# Oxygen overshoot in catalytic peroxide removal: limits and scaling

## Premises and result

Water flows steadily and isothermally through a catalyst bed in plug flow, without axial dispersion. At depth $z$ and superficial velocity $u$ the contact time is $t=z/u$, and rates refer to unit bed volume. The molar concentrations of hydrogen peroxide and oxygen are $P$ and $O$, with inlet values $P_0>0$ and $O_0\ge0$. The model has two reactions:

- $\mathrm{H_2O_2\to H_2O+\tfrac12O_2}$, at rate $k_1P$, with the oxygen released into the flowing water.
- $\mathrm{O_2+2H_2\to2H_2O}$, at rate $k_2O$, with hydrogen in such excess that $k_2$ is constant.

Both rate constants are positive and uniform along the bed. Then $P=P_0e^{-k_1t}$ and

$$O=O_0e^{-k_2t}+\frac{k_1P_0}{2(k_2-k_1)}\left(e^{-k_1t}-e^{-k_2t}\right). \tag{1}$$

**The oxygen first rises above its inlet value if and only if $k_1P_0>2k_2O_0$.** It then passes through a single maximum and decays to zero. Otherwise it falls throughout the bed.

Define

$$\tau=k_1t,\qquad y=\frac{2O}{P_0},\qquad \kappa=\frac{k_2}{k_1},\qquad b=\frac{2O_0}{P_0},\qquad \varepsilon=1-\kappa b .$$

The overshoot condition is $\varepsilon>0$, and the maximum lies at

$$\tau_m=\frac{\ln[1+(\kappa-1)\varepsilon]}{\kappa-1},\qquad y_m=\frac{e^{-\tau_m}}{\kappa}. \tag{2}$$

At $\kappa=1$, equations (1) and (2) are read as limits. With $\delta=\kappa-1$, $L=-\ln[\kappa(1+b)]$ and $\Lambda=\ln(\kappa\varepsilon)$, the peak has five limiting forms, each given with its leading correction.

| Regime | Limit | Position $\tau_m$ | Height $y_m$ |
|---|---|---|---|
| Slow removal | $\kappa\to0$, fixed $b$ | $L+\kappa\left(L+\frac{b}{1+b}\right)$ | $1+b-\kappa[(1+b)L+b]$ |
| Nearly equal rates | $\delta\to0$, fixed $\varepsilon$ | $\varepsilon-\frac12\delta\varepsilon^2$ | $e^{-\varepsilon}\left[1-\delta\left(1-\frac12\varepsilon^2\right)\right]$ |
| Fast removal | $\kappa\to\infty$, fixed $\varepsilon$ | $\frac{\Lambda}{\kappa}+\frac{\Lambda+(1-\varepsilon)/\varepsilon}{\kappa^2}$ | $\frac1\kappa\left(1-\frac\Lambda\kappa\right)$ |
| Oxygen-poor feed | $b\to0$, fixed $\kappa$ | $\frac{\ln\kappa}{\kappa-1}-b$ | $\kappa^{\kappa/(1-\kappa)}(1+b)$ |
| Near threshold | $\varepsilon\to0$, fixed $\kappa$ | $\varepsilon-\frac12\delta\varepsilon^2$ | $b+\frac12\varepsilon^2-\frac16(2\kappa-1)\varepsilon^3$ |

For large $\kappa$, the threshold regime crosses over to fast removal at $\kappa\varepsilon\approx2$. Along the bed, the faster exponential dies out relative to the slower one on the time scale $1/\lvert k_2-k_1\rvert$.

## Dimensional analysis

The six quantities $O$, $O_0$, $P_0$, $t$, $k_1$ and $k_2$ contain two independent dimensions, concentration and time. By the Buckingham theorem they form four independent groups, here $y$, $\tau$, $\kappa$ and $b$. The concentration scale $P_0/2$ is the oxygen that the inlet peroxide can yield. The value of $\tau$ at the outlet is the Damköhler number of the bed for peroxide.

Locating the maximum eliminates $\tau$, so the peak must have the form

$$O_m=\frac{P_0}{2}\,y_m(\kappa,b),\qquad z_m=\frac{u}{k_1}\,\tau_m(\kappa,b).$$

Three scaling laws follow. Multiplying both inlet concentrations by one factor multiplies the peak by that factor and leaves it in place. Raising the velocity moves the peak downstream in proportion, at unchanged height. Dividing both rate constants by one factor, as in a uniform loss of catalytic activity, has the same effect as multiplying the velocity by that factor.

## Proof of the profile and the peak

The balances over a slice of bed are

$$\frac{dP}{dt}=-k_1P,\qquad \frac{dO}{dt}=\tfrac12k_1P-k_2O .$$

The first gives $P=P_0e^{-\tau}$. With a prime for $d/d\tau$, the second becomes

$$y'=e^{-\tau}-\kappa y,\qquad y(0)=b. \tag{3}$$

The integrating factor $e^{\kappa\tau}$ gives

$$y=be^{-\kappa\tau}+\frac{e^{-\tau}-e^{-\kappa\tau}}{\kappa-1}, \tag{4}$$

which is (1) in scaled form. By (3) the initial slope is $y'(0)=\varepsilon$. Differentiating (3) gives $(e^{\kappa\tau}y')'=-e^{\delta\tau}$, and hence

$$e^{\kappa\tau}y'=\varepsilon-\frac{e^{\delta\tau}-1}{\delta}.$$

The subtracted term starts at zero and increases strictly. For $\varepsilon\le0$ the slope is therefore negative at every $\tau>0$. The term grows without bound for $\kappa\ge1$ and tends to $1/(1-\kappa)>1$ for $\kappa<1$. Since $\varepsilon\le1$, it passes any positive $\varepsilon$ once, at the $\tau_m$ of (2). Setting $y'=0$ in (3) gives $y_m$.

Two bounds follow. Equation (2) gives $y_m<1/\kappa$. Equation (3) gives $(y+e^{-\tau})'=-\kappa y$, so the sum of free oxygen and oxygen still bound in peroxide decreases, and $y_m<1+b$. Thus

$$O_m<\min\left(O_0+\frac{P_0}{2},\ \frac{k_1P_0}{2k_2}\right). \tag{5}$$

The first bound is the oxygen inventory. The second is the level at which removal balances the inlet rate of production. They are equal at $\kappa(1+b)=1$.

Integrating the same relation over an unlimited bed gives $\kappa\int_0^\infty y\,d\tau=1+b$. Each oxygen molecule takes two of hydrogen, so complete removal consumes the hydrogen concentration $2O_0+P_0$, whatever the rate constants. The hydrogen excess in the premises is measured against this amount.

## Proof of the limiting forms

### Slow removal

The argument of the logarithm in (2) factorises:

$$1+(\kappa-1)\varepsilon=\kappa\,[1+b(1-\kappa)]. \tag{6}$$

Its logarithm is $-L-\kappa b/(1+b)+\mathcal O(\kappa^2)$. Division by $\kappa-1$ gives the tabulated position. For the height, (2) and (6) give

$$y_m=[1+b(1-\kappa)]\,e^{-\kappa\tau_m}=1+b-\kappa[(1+b)L+b]+\mathcal O(\kappa^2L^2).$$

The peak approaches the inventory bound in (5). The shortfall is of order $\kappa\ln(1/\kappa)$, and $\tau_m$ grows logarithmically as $\kappa$ falls.

### Nearly equal rates

Expanding the logarithm in (2) gives $\tau_m=\varepsilon-\delta\varepsilon^2/2+\mathcal O(\delta^2)$. Multiplying $e^{-\tau_m}\approx e^{-\varepsilon}(1+\delta\varepsilon^2/2)$ by $1/\kappa\approx1-\delta$ gives the tabulated height. The whole profile is regular at $\kappa=1$, since (4) expands to

$$y=e^{-\tau}\left[b+\tau-\delta\left(b\tau+\tfrac12\tau^2\right)+\mathcal O(\delta^2)\right].$$

For an oxygen-free feed the two bounds in (5) meet at $\kappa=1$. The peak there has $\tau_m=1$ and $y_m=1/e$, a factor $e$ below both.

### Fast removal

At fixed $b>0$, raising $\kappa$ ends the overshoot at $\kappa=1/b$. A peak survives the limit $\kappa\to\infty$ if $\varepsilon>0$ is held fixed, so that $b=(1-\varepsilon)/\kappa$. Write

$$1+(\kappa-1)\varepsilon=\kappa\varepsilon\left(1+\frac{1-\varepsilon}{\kappa\varepsilon}\right).$$

Expanding the logarithm and using $1/(\kappa-1)\approx\kappa^{-1}+\kappa^{-2}$ gives the tabulated position. Since $\tau_m\to0$, we have $\kappa y_m=1-\Lambda/\kappa+\mathcal O(\Lambda^2/\kappa^2)$. The peak approaches the second bound in (5), and the correction $\Lambda/\kappa$ is the fraction of peroxide decomposed before the peak is reached.

### Oxygen-poor feed

Inserting (6) in (2) separates the dependence on $b$:

$$\tau_m=\frac{\ln\kappa}{\kappa-1}+\frac{\ln(1-b\delta)}{\delta},\qquad y_m=\kappa^{\kappa/(1-\kappa)}(1-b\delta)^{-1/\delta}.$$

For $b\max(1,\kappa)\ll1$, the second term of $\tau_m$ is $-b$ and the last factor of $y_m$ is $1+b$, to first order. In dimensional form,

$$O_m\approx\kappa^{\kappa/(1-\kappa)}\left(\tfrac12P_0+O_0\right).$$

To this order the peak is a fraction of the inventory fixed by the ratio of the rate constants.

### Near threshold

For $\varepsilon\max(1,\kappa)\ll1$, the logarithmic series gives the tabulated position, and the binomial series gives

$$\kappa y_m=(1+\delta\varepsilon)^{-1/\delta}=1-\varepsilon+\tfrac12\kappa\varepsilon^2-\tfrac16\kappa(2\kappa-1)\varepsilon^3+\mathcal O(\varepsilon^4).$$

The first two terms equal $\kappa b$, which proves the tabulated height. With the threshold peroxide concentration $P_*=2k_2O_0/k_1$ we have $\varepsilon=1-P_*/P_0$, and to leading order

$$O_m-O_0\approx\frac{(P_0-P_*)^2}{4P_0}.$$

The rise thus starts quadratically in the excess peroxide.

To join this regime to fast removal, let $\kappa\to\infty$ at fixed $q=\kappa\varepsilon$. Then $\tau_m\approx\ln(1+q)/\kappa$ and

$$y_m-b=\frac{e^{-\tau_m}-1+\varepsilon}{\kappa}\approx\frac{q-\ln(1+q)}{\kappa^2}.$$

This tends to $\varepsilon^2/2$ for small $q$ and to $\varepsilon/\kappa$ for large $q$. The two asymptotes cross at $q=2$.

## Limits along the bed

### Short contact

Repeated differentiation of (3) at the inlet gives

$$y=b+\varepsilon\tau-\tfrac12(1+\kappa\varepsilon)\tau^2+\tfrac16(1+\kappa+\kappa^2\varepsilon)\tau^3+\dots$$

For $\varepsilon>0$ and $b>0$ the oxygen returns to its inlet value at a single time $\tau_r>\tau_m$. Any shorter bed delivers more oxygen than it receives. Near threshold, put $\tau_r=2\varepsilon+c\varepsilon^2$ in $(y-b)/\tau=0$. The terms of order $\varepsilon^2$ require $-\kappa-c/2+2(1+\kappa)/3=0$, so

$$\tau_r=2\varepsilon+\tfrac23(2-\kappa)\varepsilon^2+\mathcal O(\varepsilon^3).$$

To leading order the return lies twice as deep in the bed as the peak.

### Long contact

Equation (4) can be rearranged as $y=Ae^{-\lambda\tau}[1-\eta(\tau)]$, with $\lambda=\min(1,\kappa)$ and the following factors.

| Case | $A$ | $\eta(\tau)$ |
|---|---|---|
| $\kappa>1$ | $\frac{1}{\kappa-1}$ | $[1-b(\kappa-1)]\,e^{-(\kappa-1)\tau}$ |
| $\kappa<1$ | $b+\frac{1}{1-\kappa}$ | $\frac{e^{-(1-\kappa)\tau}}{1+b(1-\kappa)}$ |

In both cases $\eta$ decays as $e^{-\lvert k_2-k_1\rvert t}$, which gives the stated crossover time. For $\kappa>1$ the oxygen follows the peroxide, and $O/P\to k_1/[2(k_2-k_1)]$. For $\kappa<1$ the oxygen outlasts the peroxide, and $O/P$ grows without bound.

When there is an overshoot, $\eta$ is positive in both cases, so $Ae^{-\lambda\tau}$ lies above the profile. A target $y_s<y_m$ is then reached on the falling branch at a time $\tau_s$ shorter than

$$\tau_+=\frac1\lambda\ln\frac{A}{y_s}. \tag{7}$$

Taking the logarithm of $y(\tau_s)=y_s$ gives $\tau_s=\tau_++\lambda^{-1}\ln[1-\eta(\tau_s)]$. To first order in $\eta$ this is $\tau_s\approx\tau_+-\eta(\tau_+)/\lambda$.

### Oxygen-rich feed

For large $b$ it is useful to write (4) as

$$y=be^{-\kappa\tau}\left[1+\frac{e^{\delta\tau}-1}{b\delta}\right].$$

The leading behaviour is first-order removal of the inlet oxygen. The second term in the bracket is the ratio of peroxide-derived oxygen to surviving inlet oxygen, and it starts as $\tau/b$. It reaches unity at $\tau_b=\ln(1+b\delta)/\delta$, provided $b(1-\kappa)<1$. If $b(1-\kappa)\ge1$, inlet oxygen is the larger part at every depth.

## Scaling with a liquid film

A film resistance to oxygen preserves the form of (1), (2) and their limits, with $P_0$ replaced by $fP_0$ in the oxygen formulas, where $f$ is an escape fraction.

To show this, replace the premise of direct release by a steady film with transfer coefficient $g$ per unit bed volume. Let oxygen form at the catalyst at rate $k_1P/2$ and be consumed there at rate $rO_c$, where $O_c$ is its concentration at the catalyst. The balance

$$g(O-O_c)+\tfrac12k_1P=rO_c$$

fixes $O_c$. Substituting it in $dO/dt=-g(O-O_c)$ gives

$$\frac{dO}{dt}=\tfrac12fk_1P-k_2O,\qquad f=\frac{g}{g+r},\qquad k_2=fr .$$

For $g\gg r$ the escape fraction is $f\approx1-r/g$, and direct release is recovered. For $g\ll r$ it is $f\approx(g/r)(1-g/r)$, and $k_2$ tends to $g$. The crossover lies at $g=r$. The factor $f$ cancels from the overshoot condition, which becomes $k_1P_0>2rO_0$.

## Numbers for a palladium resin bed

Consider a model bed of palladium resin after a 185 nm oxidation lamp in an ultrapure water loop. The assumed feed carries 30 µg/L of peroxide and 2 µg/L of oxygen. The assumed rate constants are $k_1$ = 0.2 s⁻¹ and $k_2$ = 0.1 s⁻¹, the assumed velocity is 3 cm/s, and release is direct. All results below belong to this model. The molecular masses are 34.01 amu for H₂O₂, 32.00 amu for O₂ and 2.016 amu for H₂.

The groups are $\kappa$ = 0.50, $b$ = 0.142 and $\varepsilon$ = 0.929, and the scale $P_0/2$ corresponds to 14.1 µg/L of oxygen. The feed is above the threshold of 2.13 µg/L of peroxide. Suppressing the overshoot at this feed and this $k_1$ would take $k_2\ge$ 1.41 s⁻¹. Complete removal consumes 2.03 µg/L of hydrogen.

For a target of 1 µg/L for each species, (2) and (4) give these stations along the bed.

| Station | Contact time (s) | Depth (cm) | Oxygen (µg/L) |
|---|---|---|---|
| Oxygen peak | 6.25 | 18.7 | 8.09 |
| Peroxide at target | 17.0 | 51.0 | 4.58 |
| Oxygen back at inlet value | 26.5 | 79.4 | 2 |
| Oxygen at target | 33.8 | 101 | 1 |

A bed sized for the peroxide target therefore delivers 2.29 times the oxygen it receives. Meeting both targets takes a bed 1.99 times as deep. The bound (7) gives 34.1 s for the oxygen target, and its first correction gives 33.8 s.

The next table compares (2) with each limiting form, at the same $k_1$ and $P_0$ and with assumed values of $\kappa$ and inlet oxygen. The rise is $O_m-O_0$, expressed as a mass concentration.

| Regime | $\kappa$ | Inlet O₂ (µg/L) | Peak time from (2) (s) | Limiting form (s) | Rise from (2) (µg/L) | Limiting form (µg/L) |
|---|---|---|---|---|---|---|
| Slow removal | 0.02 (assumed) | 2 | 19.3 | 19.3 | 12.9 | 12.9 |
| Oxygen-poor feed | 0.50 | 2 | 6.25 | 6.22 | 6.09 | 6.06 |
| Nearly equal rates | 1.1 (assumed) | 2 | 4.05 | 4.04 | 3.71 | 3.68 |
| Near threshold | 6.9 (assumed) | 2 | 0.104 | 0.104 | 0.00318 | 0.00315 |
| Fast removal | 50 (assumed) | 0.1 (assumed) | 0.356 | 0.356 | 0.163 | 0.163 |

In every row the limiting forms agree with (2) to within 2 percent.

The oxygen peak sinks and moves toward the inlet as $\kappa$ grows, and it vanishes at the threshold $\kappa=1/b$ = 7.06, where the profile starts level and then falls. The curves show (4) against depth for four values of $\kappa$, with $k_1$ = 0.2 s⁻¹, $u$ = 3 cm/s and the feed of 30 µg/L of peroxide and 2 µg/L of oxygen held fixed. At 51.0 cm, where the peroxide reaches its target, the oxygen is already below its inlet value for $\kappa$ = 1.1, still above it for $\kappa$ = 0.50, and not yet at its peak for $\kappa$ = 0.02.

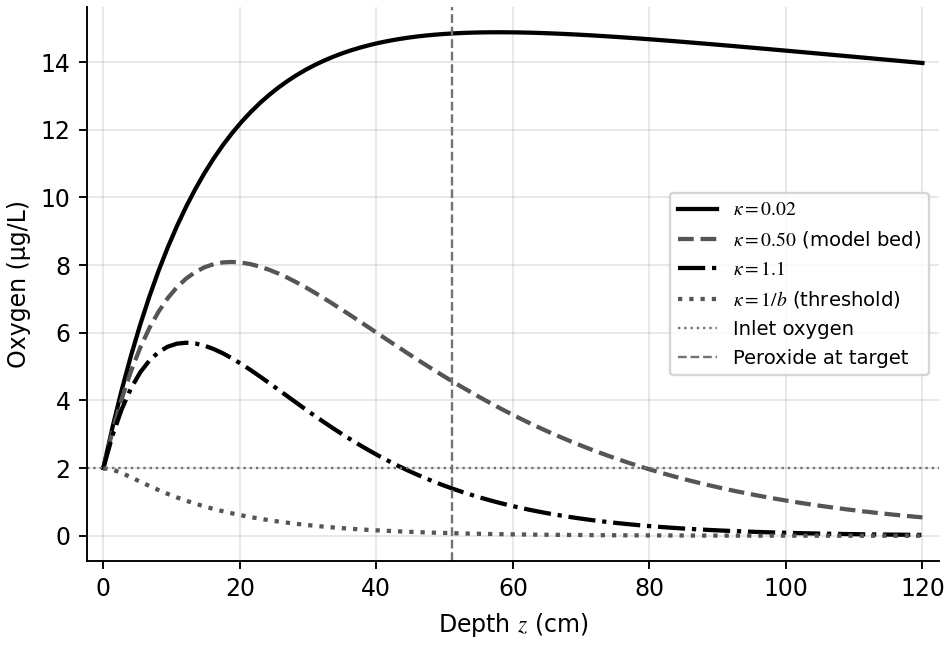

Finally, let the original $k_1$ and $k_2$ be the overall constants of a bed with an assumed film coefficient $g$ = 0.2 s⁻¹. The escape fraction is then $f=1-k_2/g$ = 0.50. The peroxide threshold rises to 4.25 µg/L, and the oxygen peak for the original feed falls from 8.09 to 4.60 µg/L.